# Why does cavity loss change the threshold and the exponent of the Dicke transition?

I model $N$ atoms of $^{87}$Rb in a cavity, with two hyperfine states coupled by balanced Raman transitions, by ($\hbar=1$, total spin $N/2$)

$$H=\omega a^\dagger a+\omega_0J_z+\frac{\lambda}{\sqrt N}(a+a^\dagger)(J_++J_-).$$

Where is the threshold when the field decays at rate $\kappa$, and why does the photon number diverge with exponent 1 instead of 1/2? Can this be solved by hand?

## Answer

Two oscillators suffice. Take $\omega,\omega_0,\kappa,\lambda>0$, vacuum input and no atomic dissipation:

$$\dot\rho=-i[H,\rho]+\kappa(2a\rho a^\dagger-a^\dagger a\rho-\rho a^\dagger a).$$

Insert $J_z=b^\dagger b-N/2$, $J_+=b^\dagger\sqrt{N-b^\dagger b}$ and let $N\to\infty$ first. Up to a constant,

$$H=\omega a^\dagger a+\omega_0b^\dagger b+\lambda(a+a^\dagger)(b+b^\dagger).$$

With $a=(x+ip)/\sqrt2$ and $b=(q+ir)/\sqrt2$, the means of $v=(x,p,q,r)^T$ obey

$$\langle\dot v\rangle=A\langle v\rangle,\qquad A=\begin{pmatrix}-\kappa&\omega&0&0\\-\omega&-\kappa&-2\lambda&0\\0&0&0&\omega_0\\-2\lambda&0&-\omega_0&0\end{pmatrix}.$$

**Threshold.** The eigenvalues of $A$ are the roots of

$$P(s)=[(s+\kappa)^2+\omega^2](s^2+\omega_0^2)-4\lambda^2\omega\omega_0.$$

The Hurwitz determinants $2\kappa$, $2\kappa(\omega^2+\kappa^2)$ and $16\kappa^2\lambda^2\omega\omega_0$ are positive, so stability requires just $P(0)>0$, that is

$$\epsilon\equiv1-\frac{\lambda^2}{\lambda_c^2}>0,\qquad \boxed{\lambda_c=\frac12\sqrt{\frac{\omega_0(\omega^2+\kappa^2)}{\omega}}}.$$

**Open steady state.** For $\epsilon>0$ the symmetrised covariance matrix solves $AV+VA^T+\mathrm{diag}(\kappa,\kappa,0,0)=0$. These ten equations give $V_{qr}=V_{xr}=0$ and, after elimination, with $u=V_{xx}-1/2$,

$$(\omega^2+\kappa^2)u=-2\lambda\omega V_{xq},\qquad 2\omega_0V_{xq}+\lambda(4u+1)=0,$$

$$n=\langle a^\dagger a\rangle=\tfrac12(V_{xx}+V_{pp}-1)=-\lambda V_{xq}/\omega.$$

Hence $V_{xq}=-\lambda/(2\omega_0\epsilon)$ and

$$n_{\rm open}=\frac{\lambda^2}{2\omega\omega_0\epsilon}=\frac{\omega^2+\kappa^2}{8\omega^2}\,\frac{1-\epsilon}{\epsilon}.$$

The output photon flux is $2\kappa n_{\rm open}$.

**Closed ground state.** At $\kappa=0$ the threshold is $\sqrt{\omega\omega_0}/2$, and $\epsilon$ is measured from it. The roots $s=\pm i\Omega_\pm$ satisfy $\Omega_+\Omega_-=\omega\omega_0\sqrt\epsilon$ and

$$S\equiv\Omega_++\Omega_-=\sqrt{\omega^2+\omega_0^2+2\omega\omega_0\sqrt\epsilon}.$$

The ground energy is $E=(S-\omega-\omega_0)/2$. The Hellmann–Feynman theorem, at fixed $\lambda$ and $\omega_0$, gives

$$n_{\rm closed}=\frac{\partial E}{\partial\omega}=\frac{2\omega+\omega_0(\epsilon^{-1/2}+\epsilon^{1/2})}{4S}-\frac12\;\underset{\epsilon\to0}{\simeq}\;\frac{\omega_0\,\epsilon^{-1/2}}{4\sqrt{\omega^2+\omega_0^2}}.$$

**Numbers.** Assume model parameters $\omega/2\pi=200$ kHz, $\omega_0/2\pi=50$ kHz and $\kappa/2\pi=100$ kHz. Loss raises $\lambda_c/2\pi$ from 50 kHz to 55.9 kHz.

| $\epsilon$ | $n_{\rm closed}$ | $n_{\rm open}$ | output flux (s$^{-1}$) |
|---|---|---|---|
| 0.1 | 0.149 | 1.41 | 1.77 × 10⁶ |
| 0.01 | 0.573 | 15.5 | 1.94 × 10⁷ |
| 0.001 | 1.89 | 156 | 1.96 × 10⁸ |

**Comparison with the general statement.** Just below threshold $\epsilon\simeq2(\lambda_c-\lambda)/\lambda_c$, so for any positive parameters

$$n_{\rm open}\propto(\lambda_c-\lambda)^{-1},\qquad n_{\rm closed}\propto(\lambda_c-\lambda)^{-1/2}.$$

Each scales as the inverse of the softest root of $P$. Loss gives $P$ the linear term $2\kappa\omega_0^2s$, so that root is $s\simeq-\epsilon(\omega^2+\kappa^2)/(2\kappa)$; without loss it is $\pm i\Omega_-\propto\sqrt\epsilon$. As $\kappa\to0$, $n_{\rm open}\to(1-\epsilon)/(8\epsilon)$: the steady state does not tend to the ground state.

The plot below shows both photon numbers against $\epsilon$, each measured from its own threshold, for $\omega/2\pi=200$ kHz, $\omega_0/2\pi=50$ kHz and, in the open case, $\kappa/2\pi=100$ kHz. On the logarithmic axes the slope at small $\epsilon$ tends to $-1$ for the steady state and to $-1/2$ for the ground state. Letting $\kappa\to0$ only lowers the open curve by the constant factor $\omega^2/(\omega^2+\kappa^2)$ and leaves its slope unchanged.

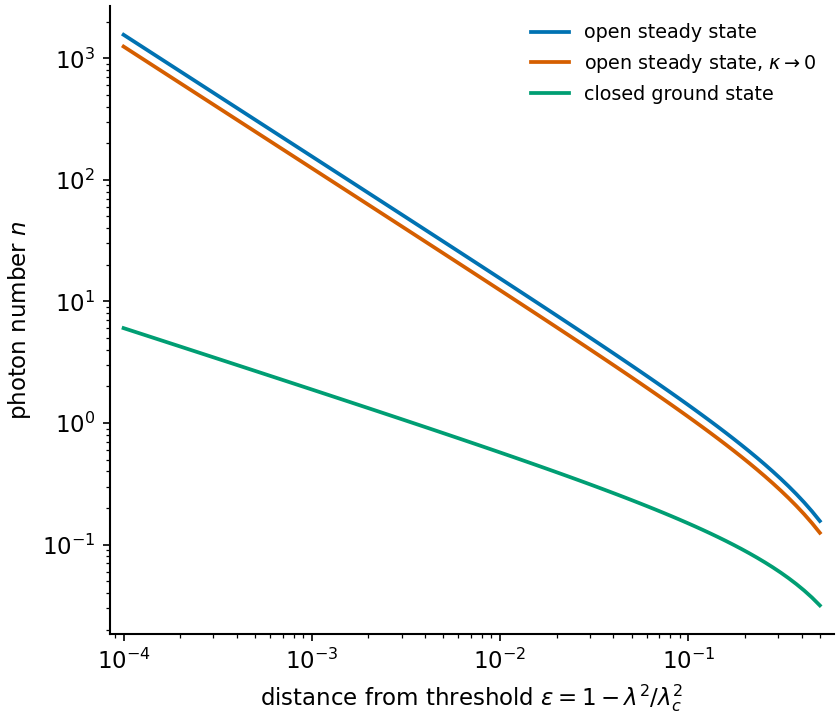

**Self-organisation.** Give a noninteracting condensate of atoms of mass $m$ the potential $U_0a^\dagger a\cos^2kX+\eta(a+a^\dagger)\cos kX\cos kZ$, and the cavity the energy $-\Delta_ca^\dagger a$, with $\Delta_c$ the pump frequency minus the cavity frequency. Keep the modes $1$ and $2\cos kX\cos kZ$. Their kinetic energies differ by $2\omega_{\rm rec}=k^2/m$, the pump couples them with matrix element $\eta/2$, and $\cos^2kX$ averages to $1/2$ in the uniform mode. For $N\to\infty$ at fixed $NU_0$ and $\eta\sqrt N$, the same two oscillators result, with

$$\omega_0=2\omega_{\rm rec},\qquad\lambda=\eta\sqrt N/2,\qquad\omega=-\Delta_c+NU_0/2.$$

For $\omega>0$ the uniform condensate therefore becomes unstable to a density pattern at $\lambda=\lambda_c$.